# Green–Kubo formula for liquid–solid friction and slip length

The friction coefficient of a liquid sliding along a solid can be computed from the equilibrium fluctuations of the lateral force between the two. Problems 1–5 derive this Green–Kubo relation and the time window in which it holds in a channel of finite width. Problems 6 and 7 evaluate it for a weakly corrugated crystal surface. Problem 8 applies it to a model of liquid methane on graphite.

## Conventions and premises

- A classical liquid of total mass $M$ fills the gap between two identical, rigid, fixed walls at $z=\pm h/2$. The system is periodic in $x$ and $y$.
- $A$ is the total wetted area, $A/2$ for each wall. The mass density $\rho$ is defined by $M=\rho hA/2$.
- $P$ is the total $x$ momentum of the liquid. $F$ is the $x$ component of the total force that both walls exert on the liquid; it depends on the positions of the molecules and not on their momenta. Internal forces cancel, so $\dot P=F$.
- The microscopic motion is Hamiltonian. Plain angle brackets denote the canonical average at temperature $T$, and $\beta=1/k_BT$. At equilibrium $\langle P\rangle=\langle F\rangle=0$. The force autocorrelation function is $C(t)=\langle F(0)F(t)\rangle$.
- In the continuum description the liquid is Newtonian, with uniform density $\rho$, shear viscosity $\eta$ and kinematic viscosity $\nu=\eta/\rho$ up to the planes $z=\pm h/2$. It flows along $x$ with velocity $u(z,t)$.
- The **Navier law** defines the friction coefficient $\lambda>0$: each wall exerts on the liquid a force $-\lambda u_w$ per unit area, where $u_w$ is the velocity of the liquid at that wall. The unit of $\lambda$ is Pa s/m.

## Problem 1. Slip length and channel flow

(a) Write the Navier law as a boundary condition and identify the length it contains.

(b) Find the steady flow driven by a uniform force $g$ per unit volume. When is the profile flat?

**Solution.** (a) The boundary plane carries no mass, so the forces on it balance. At the lower wall the liquid above pulls with the stress $\eta\,\partial_zu$ and the wall with $-\lambda u$, which gives $\eta\,\partial_zu=\lambda u$. At the upper wall the normal is reversed. Together,

$$u\pm b\,\partial_zu=0\quad\text{at }z=\pm\frac h2,\qquad b=\frac{\eta}{\lambda}.\tag{1}$$

The tangent to the velocity profile at a wall therefore reaches zero at a distance $b$ inside the solid. This distance is the **slip length**.

(b) The steady equation is $\eta\,\partial_z^2u=-g$. Its solution is an even parabola whose constant is fixed by (1). The profile and its mean over the gap are

$$u(z)=\frac{g}{2\eta}\left(\frac{h^2}{4}-z^2+bh\right),\qquad \bar u=\frac{gh^2}{12\eta}\left(1+\frac{6b}{h}\right).\tag{2}$$

Slip multiplies the flow rate by $1+6b/h$. The velocity at the centre exceeds that at the wall by the fraction $h/4b$, so for $b\gg h$ the liquid moves as a plug.

## Problem 2. Response to a sudden push

At $t=0$ every molecule of the equilibrium liquid receives the same additional velocity $u_0$ along $x$. Define the running integral

$$\Lambda(t)=\frac{1}{Ak_BT}\int_0^t C(t')\,dt'.$$

(a) Find the mean wall force at later times, to first order in $u_0$.

(b) Relate $\Lambda$ to the momentum correlation $\phi(t)=\langle P(0)P(t)\rangle/\langle P^2\rangle$.

(c) Can $\Lambda(t)$ tend to a nonzero constant as $t\to\infty$?

**Solution.** (a) Let $H$ be the Hamiltonian. The push shifts the Maxwell distribution of each momentum $p_{ix}$ by $m_iu_0$. Since

$$\sum_i\frac{(p_{ix}-m_iu_0)^2}{2m_i}=\sum_i\frac{p_{ix}^2}{2m_i}-u_0P+\frac12Mu_0^2,$$

the new phase-space density is proportional to $e^{-\beta(H-u_0P)}$. To first order it is the canonical density times $1+\beta u_0P$. The mean force in the pushed ensemble is then

$$\langle F(t)\rangle_{u_0}=\beta u_0\langle P(0)F(t)\rangle.$$

The right-hand side vanishes at $t=0$, because positions and momenta are independent in the canonical ensemble and $\langle P\rangle=0$. Stationarity gives $\langle P(0)F(t)\rangle=\langle P(-t)F(0)\rangle$, whose time derivative is $-\langle F(-t)F(0)\rangle=-C(t)$. Integrating from $0$ to $t$,

$$\langle F(t)\rangle_{u_0}=-A\,u_0\,\Lambda(t).\tag{3}$$

The running integral is the drag per unit area and per unit *initial* velocity, at time $t$ after the push.

(b) Equipartition gives $\langle P^2\rangle=Mk_BT$. The same first-order density then gives $\langle P(t)\rangle_{u_0}=Mu_0\,\phi(t)$. Its time derivative is the mean force, so comparison with (3) yields

$$\Lambda(t)=-\frac MA\,\dot\phi(t),\qquad \int_0^t\Lambda(t')\,dt'=\frac MA\,[1-\phi(t)].\tag{4}$$

(c) No. The Cauchy–Schwarz inequality gives $|\phi|\le1$, so the integral in (4) stays between $0$ and $2M/A$. A nonzero limit of $\Lambda$ would make it grow without bound. For finite $M/A$, the integral of $C$ up to infinite time is therefore zero whenever it exists. If $\phi$ decays to zero, the area under $\Lambda$ is $M/A$: the walls take up the momentum $Mu_0$, and after that there is no drag left.

## Problem 3. The running integral from hydrodynamics

Add the following premise. There is a microscopic time $\tau_c$ such that, for $t\gg\tau_c$, the mean wall force of Problem 2 equals that of the continuum flow started from $u(z,0)=u_0$. Find $\Lambda(t)$ in this regime for any ratio $h/b$.

**Solution.** The continuum flow obeys $\partial_tu=\nu\,\partial_z^2u$ with the boundary condition (1). It is even in $z$, so both walls see the same velocity $u_w(t)$, and the total force is $-A\lambda u_w(t)$. By (3), $\Lambda(t)$ equals

$$\Lambda_H(t)=\lambda\,\frac{u_w(t)}{u_0}$$

for $t\gg\tau_c$. With $\zeta=2z/h$, the even modes are $\cos(\xi_n\zeta)\,e^{-r_nt}$. The boundary condition and the diffusion equation require

$$\xi_n\tan\xi_n=\varepsilon\equiv\frac{h}{2b},\qquad r_n=\frac{4\nu\,\xi_n^2}{h^2}.\tag{5}$$

There is one root in each interval $n\pi<\xi_n<n\pi+\pi/2$, for $n=0,1,2,\dots$ The modes are the eigenfunctions of a Sturm–Liouville problem and are orthogonal. The expansion coefficients of the uniform initial profile $u/u_0=1$ are

$$c_n=\frac{\int_0^1\cos(\xi_n\zeta)\,d\zeta}{\int_0^1\cos^2(\xi_n\zeta)\,d\zeta}=\frac{2\sin\xi_n}{\xi_n+\sin\xi_n\cos\xi_n}.$$

At the wall, mode $n$ has the weight $w_n=c_n\cos\xi_n$. Equation (5) gives $\sin\xi_n\cos\xi_n=\varepsilon\xi_n/(\xi_n^2+\varepsilon^2)$, and so

$$\Lambda_H(t)=\lambda\sum_{n=0}^\infty w_n\,e^{-r_nt},\qquad w_n=\frac{2\varepsilon}{\xi_n^2+\varepsilon^2+\varepsilon}.\tag{6}$$

All weights are positive. For $b>0$ the expansion of a smooth profile converges up to the boundary, and $u_w(0)=u_0$ gives $\sum_nw_n=1$. Hence $\Lambda_H$ starts at $\lambda$ and decreases monotonically to zero. The whole initial momentum passes to the walls, so $\lambda\sum_nw_n/r_n=M/A$, the same area as in Problem 2(c).

## Problem 4. The Green–Kubo formula and its window

Bound the fraction by which $\Lambda_H(t)$ has fallen below $\lambda$, in terms of the two times

$$\tau_M=\frac{M}{\lambda A}=\frac{\rho h}{2\lambda},\qquad t_b=\frac{b^2}{\nu}.$$

Deduce a formula for $\lambda$ and $b$ in terms of $C(t)$.

**Solution.** Put $\theta=4\nu t/h^2$, so that $r_nt=\theta\xi_n^2$. The definitions give $\varepsilon\theta=t/\tau_M$ and $\varepsilon\sqrt\theta=\sqrt{t/t_b}$. Because the weights sum to one,

$$1-\frac{\Lambda_H(t)}{\lambda}=\sum_{n=0}^\infty w_n\left(1-e^{-\theta\xi_n^2}\right).$$

Take the term $n=0$ first. From $\tan\xi_0\ge\xi_0$ it follows that $\xi_0^2\le\varepsilon$. With $w_0\le1$, this term is at most $\varepsilon\theta$.

For $n\ge1$ use $w_n\le2\varepsilon/\xi_n^2$. The function $(1-e^{-\theta\xi^2})/\xi^2$ decreases with $\xi$, and $\xi_n>n\pi$. The sum of these terms is therefore at most

$$\frac{2\varepsilon}{\pi}\int_0^\infty\frac{1-e^{-\theta\xi^2}}{\xi^2}\,d\xi=\frac{2\varepsilon}{\pi}\sqrt{\pi\theta}.$$

Adding the two parts,

$$0\le1-\frac{\Lambda_H(t)}{\lambda}\le\frac{t}{\tau_M}+2\sqrt{\frac{t}{\pi t_b}}.\tag{7}$$

If $\tau_c$ is much shorter than both $\tau_M$ and $t_b$, there are times $t^*$ late enough for $\Lambda=\Lambda_H$ and early enough for the right-hand side of (7) to be small. In that window the running integral has a plateau of height $\lambda$:

$$\boxed{\;\lambda=\frac{1}{Ak_BT}\int_0^{t^*}\langle F(0)F(t)\rangle\,dt,\qquad b=\frac{\eta}{\lambda}\;}\tag{8}$$

$$\tau_c\ll t^*\ll\min(\tau_M,\,t_b).$$

This is the Green–Kubo formula for liquid–solid friction. It rests on linear response, the Navier law and the hydrodynamic premise of Problem 3. Equation (7) bounds the relative error caused by the slowing of the liquid up to $t^*$. Widening the channel at fixed $\lambda$ lengthens $\tau_M$ and leaves $t_b$ unchanged.

## Problem 5. Decay in a channel with $b\gg h$

(a) Find $\Lambda(t)$ beyond the plateau for $b\gg h$, with the first corrections in $h/b$.

(b) Recover the leading result from a Langevin equation for $P$, and find the part of $C(t)$ that causes the decay.

(c) Show how $\lambda$ follows from the final decay rate when $h/b$ is not small.

**Solution.** (a) For small $\varepsilon$ the lowest root is small, and (5) reads $\xi_0^2+\xi_0^4/3+\dots=\varepsilon$. Thus $\xi_0^2=\varepsilon-\varepsilon^2/3+O(\varepsilon^3)$. Insert this in (6) and in $r_0\tau_M=\xi_0^2/\varepsilon$:

$$w_0=1-\frac{h}{6b}+O(\varepsilon^2),\qquad r_0=\frac{\lambda A}{M}\left[1-\frac{h}{6b}+O(\varepsilon^2)\right].\tag{9}$$

The remaining modes have the total weight $1-w_0$, which is $h/6b$ to first order, and their rates exceed $4\pi^2\nu/h^2$. In the limit $h/b\to0$ at fixed $t/\tau_M$ a single exponential remains:

$$\boxed{\;\Lambda(t)=\lambda\,\exp\!\left(-\frac{\lambda A}{M}\,t\right)\;}\qquad(t\gg\tau_c,\ b\gg h).\tag{10}$$

The amplitude and the decay rate each determine $\lambda$, and neither contains the viscosity.

(b) A plug with velocity $P/M$ feels the mean force $-\lambda AP/M$. On time scales long compared with $\tau_c$, model the rest of the force as white noise $R$ of zero mean, uncorrelated with earlier values of $P$:

$$\dot P=-\frac{P}{\tau_M}+R(t),\qquad\langle R(t)R(t')\rangle=2B\,\delta(t-t').$$

The stationary solution $P(t)=\int_{-\infty}^te^{-(t-t')/\tau_M}R(t')\,dt'$ has $\langle P^2\rangle=B\tau_M$ and $\phi(t)=e^{-|t|/\tau_M}$. Equipartition fixes $B=Mk_BT/\tau_M=\lambda Ak_BT$. Differentiating (4) gives $C=-Mk_BT\,\ddot\phi$, so

$$C(t)=\lambda Ak_BT\left[2\delta(t)-\frac{1}{\tau_M}\,e^{-|t|/\tau_M}\right].$$

An integral starting at $t=0$ collects half of the delta function, which contributes $\lambda$ to $\Lambda$. The negative tail contributes $-\lambda(1-e^{-t/\tau_M})$, and the sum is (10). The tail arises because a random kick sets the plug in motion and friction then acts against that motion. The autocorrelation of $R$ has no such tail: its integral from zero to infinity is $\lambda Ak_BT$, whereas that of the total force $F$ is zero.

(c) At late times the mode $n=0$ dominates (6) for any gap. Given $r_0$, $h$ and the properties of the liquid, equation (5) can be solved for the friction coefficient:

$$\lambda=\frac{2\eta}{h}\,\xi_0\tan\xi_0,\qquad\xi_0=\frac h2\sqrt{\frac{r_0}{\nu}}.\tag{11}$$

Reading the rate with (10) instead gives the apparent value $Mr_0/A=\lambda\,\xi_0^2/\varepsilon$. It lies below $\lambda$, because $\xi_0^2<\varepsilon$.

## Problem 6. Friction of a weakly corrugated crystal surface

Each wall has a triangular surface lattice of constant $a$. Its lateral force acts on a contact layer of $n_s$ molecules per unit area, treated as points $\mathbf r_i$ in a plane, through the potential

$$U(\mathbf r)=U_1\sum_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}.$$

Here $U_1$ is real, and the sum runs over the six shortest reciprocal lattice vectors, of length $G=4\pi/(\sqrt3\,a)$. The rest of the wall potential is independent of $x$ and $y$. Assume that for $U_1=0$ the liquid is invariant under lateral translations and rotations, and that the density fluctuations of the two contact layers at wave number $G$ are uncorrelated. Find $\lambda$ to second order in $U_1$.

**Solution.** Define the density modes of one contact layer, $\hat n_{\mathbf G}=\sum_ie^{i\mathbf G\cdot\mathbf r_i}$. The force from that wall is

$$F_1=-\sum_i\partial_xU(\mathbf r_i)=-iU_1\sum_{\mathbf G}G_x\,\hat n_{\mathbf G}.$$

The product of two forces already contains $U_1^2$, so to this order the average may be taken with $U_1=0$. Translation invariance then makes $\langle\hat n_{\mathbf G}(0)\,\hat n_{\mathbf G'}(t)\rangle$ vanish unless $\mathbf G'=-\mathbf G$. Rotation invariance makes the surviving correlation the same for all six vectors:

$$\langle\hat n_{\mathbf G}(0)\,\hat n_{-\mathbf G}(t)\rangle=\frac A2\,n_s\,S\,f(t),\qquad f(0)=1.$$

This defines the structure factor $S$ of the layer at wave number $G$ and its normalised relaxation function $f(t)$, which we take to be integrable.

The six vectors are separated by angles of $\pi/3$. If one of them makes the angle $\alpha$ with the $x$ axis,

$$\frac{1}{G^2}\sum_{\mathbf G}G_x^2=\sum_{j=0}^5\cos^2\!\left(\alpha+\frac{j\pi}{3}\right)=3$$

for every $\alpha$. The two walls add their correlations, so

$$C(t)=3n_sG^2U_1^2\,A\,S\,f(t).$$

It follows that $\lambda$ is of order $U_1^2$. Both terms on the right of (7) are proportional to $\lambda$ at fixed $t$, so the decay of the plateau enters $\Lambda$ at order $U_1^4$. In the second-order expression the upper limit of (8) may therefore be sent to infinity:

$$\lambda=\frac{3\,n_sG^2U_1^2\,S\,\tau_G}{k_BT},\qquad\tau_G=\int_0^\infty f(t)\,dt.\tag{12}$$

To this order the friction is independent of the direction of flow relative to the lattice, and the slip length scales as $U_1^{-2}$.

## Problem 7. The relaxation time of the contact layer

Model the contact molecules as independent particles of mass $m$. Each obeys a Langevin equation with Gaussian white noise and velocity relaxation time $\tau_v$, with the rest of the liquid as the heat bath. The lateral diffusion coefficient on a smooth wall is then $D=k_BT\tau_v/m$.

(a) Find $S$, $f(t)$ and $\tau_G$.

(b) Find $\lambda$ in the overdamped limit, and check it by computing the drag in a steady flow from the Fokker–Planck equation.

**Solution.** (a) Independent, uniformly distributed molecules contribute no cross terms to the density correlation. Hence $S=1$ and $f(t)=\langle e^{-iG\Delta(t)}\rangle$, where $\Delta$ is the displacement of one molecule along $\mathbf G$. Each velocity component has the autocorrelation $(D/\tau_v)\,e^{-|t|/\tau_v}$, which gives

$$\langle\Delta^2\rangle=\frac{2D}{\tau_v}\int_0^t(t-t')\,e^{-t'/\tau_v}\,dt'=2D\left[t-\tau_v\left(1-e^{-t/\tau_v}\right)\right].$$

The displacement is Gaussian, so $f=e^{-G^2\langle\Delta^2\rangle/2}$. With $\kappa=G^2D\tau_v$,

$$f(t)=\exp\left[-G^2Dt+\kappa\left(1-e^{-t/\tau_v}\right)\right].$$

The substitution $s=\kappa e^{-t/\tau_v}$ turns the time integral into

$$\tau_G=\tau_v\,e^\kappa\kappa^{-\kappa}\int_0^\kappa s^{\kappa-1}e^{-s}\,ds=\tau_v\,e^\kappa\kappa^{-\kappa}\,\gamma(\kappa,\kappa),\tag{13}$$

where $\gamma$ is the lower incomplete gamma function.

The expression for $f$ lies between $e^{-G^2Dt}$ and $e^{\kappa-G^2Dt}$. Integrating these bounds shows that $1\le G^2D\tau_G\le e^\kappa$. It also shows that the fraction of $\tau_G$ left out by stopping the integral at $t^*$ obeys

$$\frac{1}{\tau_G}\int_{t^*}^\infty f(t)\,dt\le e^{\kappa-G^2Dt^*}.\tag{14}$$

(b) The overdamped limit is $\kappa\to0$ at fixed $D$. The bounds then force $\tau_G\to1/(G^2D)$, and (12) becomes

$$\lambda=\frac{3\,n_sU_1^2}{D\,k_BT}.\tag{15}$$

For the check, let the bath move along $x$ with constant velocity $u$. The probability density $p(\mathbf r)$ of a molecule, normalised to a mean of one over the unit cell, obeys the overdamped Fokker–Planck equation

$$\partial_tp=-u\,\partial_xp+\beta D\,\nabla\cdot(p\,\nabla U)+D\,\nabla^2p.$$

Insert $p=1+\sum_{\mathbf G}p_{\mathbf G}\,e^{i\mathbf G\cdot\mathbf r}$ and set $\partial_tp=0$. To first order in $U_1$,

$$p_{\mathbf G}=-\beta U_1\,\frac{DG^2}{DG^2+iuG_x}.$$

The mean wall force on a molecule is the cell average of $-p\,\partial_xU$. Terms odd in $G_x$ cancel between $\mathbf G$ and $-\mathbf G$, which leaves

$$\sum_{\mathbf G}(-iG_xU_1)\,p_{-\mathbf G}=-\beta U_1^2\sum_{\mathbf G}\frac{u\,G_x^2\,DG^2}{D^2G^4+u^2G_x^2}.$$

For $|u|\ll DG$ this is $-3\beta U_1^2u/D$. Multiplying by $n_s$ gives the force per unit area, $-\lambda u$, with $\lambda$ as in (15). The driven steady state and the equilibrium fluctuations yield the same coefficient.

## Problem 8. Liquid methane on graphite

Apply Problems 6 and 7 to a model of liquid methane between two graphite basal planes at $T$ = 110 K. The molecular mass is 16.04 amu. Give the triangular surface lattice the graphite lattice constant $a$ = 2.461 Å (compiled value for 300 K, listed by Wikipedia), used without a thermal correction. The remaining parameters are assumed, so the results describe this model and are not measured properties of methane on graphite.

| Assumed parameter | Value |
|---|---|
| Mass density $\rho$ | 400 kg/m³ |
| Shear viscosity $\eta$ | 10⁻⁴ Pa s |
| Contact-layer density $n_s$ | 6 nm⁻² |
| Lateral diffusion coefficient $D$ | 4 × 10⁻⁹ m²/s |
| Corrugation amplitude $U_1$ | 0.2 meV |

(a) Find $\lambda$ and $b$.

(b) Take $\tau_c=\tau_G$ and a gap of 4 nm. Test $t^*$ = 2 ps as the upper limit in (8).

(c) For gaps of 4, 20 and 100 nm, find the gain in flow rate due to slip, and compare the late decay of the running integral with (10).

**Solution.** (a) The thermal energy is $k_BT$ = 9.48 meV. The cell average of $U^2$ is $6U_1^2$, so the root-mean-square corrugation is 0.052 times $k_BT$. We use the second-order result (12) with $S=1$.

The lattice constant gives $G$ = 29.5 nm⁻¹. The velocity relaxation time is $\tau_v=mD/k_BT$ = 0.0702 ps, and $\kappa$ = 0.244. Equation (13) gives $\tau_G$ = 0.351 ps, which is 1.22 times the overdamped value $1/(G^2D)$. Equations (12) and (1) then give

- friction coefficient: $\lambda$ = **3710 Pa s/m**;
- slip length: $b$ = **27.0 nm**.

Since $b\propto U_1^{-2}$, halving the assumed corrugation would raise the slip length to 108 nm.

(b) The two hydrodynamic times are $\tau_M$ = 216 ps and $t_b$ = 2.91 ns. The proposed $t^*$ is more than five times $\tau_G$ and less than a fiftieth of either hydrodynamic time. By (14), at most 0.12 % of the microscopic integral lies beyond $t^*$. By (7), the slowing of the liquid has lowered the running integral by at most 3.9 % at that time. The model therefore has a plateau from which (8) can be read.

(c) For each gap, solve (5) for $\xi_0$ and take $w_0$ from (6). The late decay is $\Lambda=\lambda w_0e^{-r_0t}$. Equation (10) corresponds to $w_0=1$ and $r_0\tau_M=1$.

| $h$ (nm) | $h/b$ | Flow gain $1+6b/h$ | $\tau_M$ (ns) | $w_0$ | $r_0\tau_M$ |
|---|---|---|---|---|---|
| 4 | 0.148 | 41.4 | 0.216 | 0.976 | 0.976 |
| 20 | 0.742 | 9.09 | 1.08 | 0.885 | 0.888 |
| 100 | 3.71 | 2.62 | 5.39 | 0.579 | 0.599 |

The widest gap exceeds the slip length. There the apparent coefficient $Mr_0/A$ is 40 % below $\lambda$, and the decay rate has to be converted with (11).

In the narrowest gap the apparent coefficient is 2.42 % below $\lambda$, close to the first-order shortfall $h/6b$ = 2.47 % from (9). In this channel the running integral of the model rises on the scale of 0.351 ps to a plateau near 3710 Pa s/m. It then decays with the time constant $1/r_0$ = 221 ps, against $M/(\lambda A)$ = 216 ps from (10).

The plot below shows $\Lambda/\lambda$ for this model on a logarithmic time axis: the microscopic rise to second order in $U_1$, and the continuum decay $\Lambda_H$ for the three gaps at fixed $b$ = 27.0 nm. The running integral follows the rising curve at short times and $\Lambda_H$ for $t\gg\tau_G$, and near $t^*$ = 2 ps both lie close to the plateau value $\lambda$. A wider gap postpones the final decay but not the initial sag, which is set by $t_b$, so the curve for $h$ = 100 nm departs visibly from the single exponential (10).

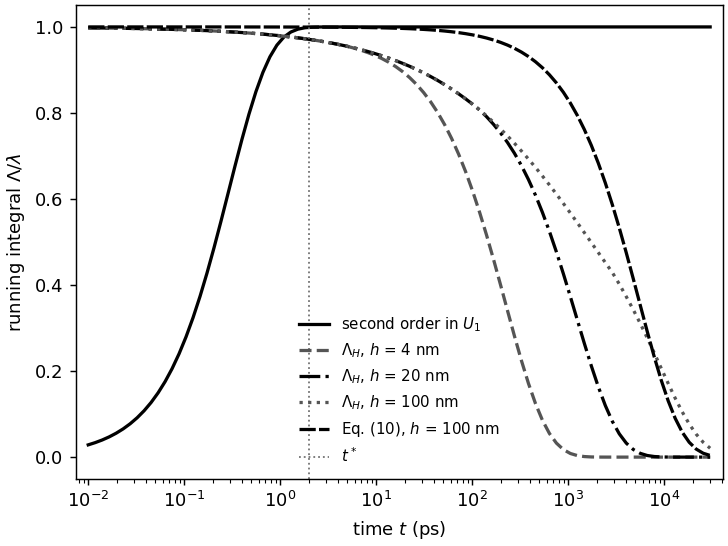

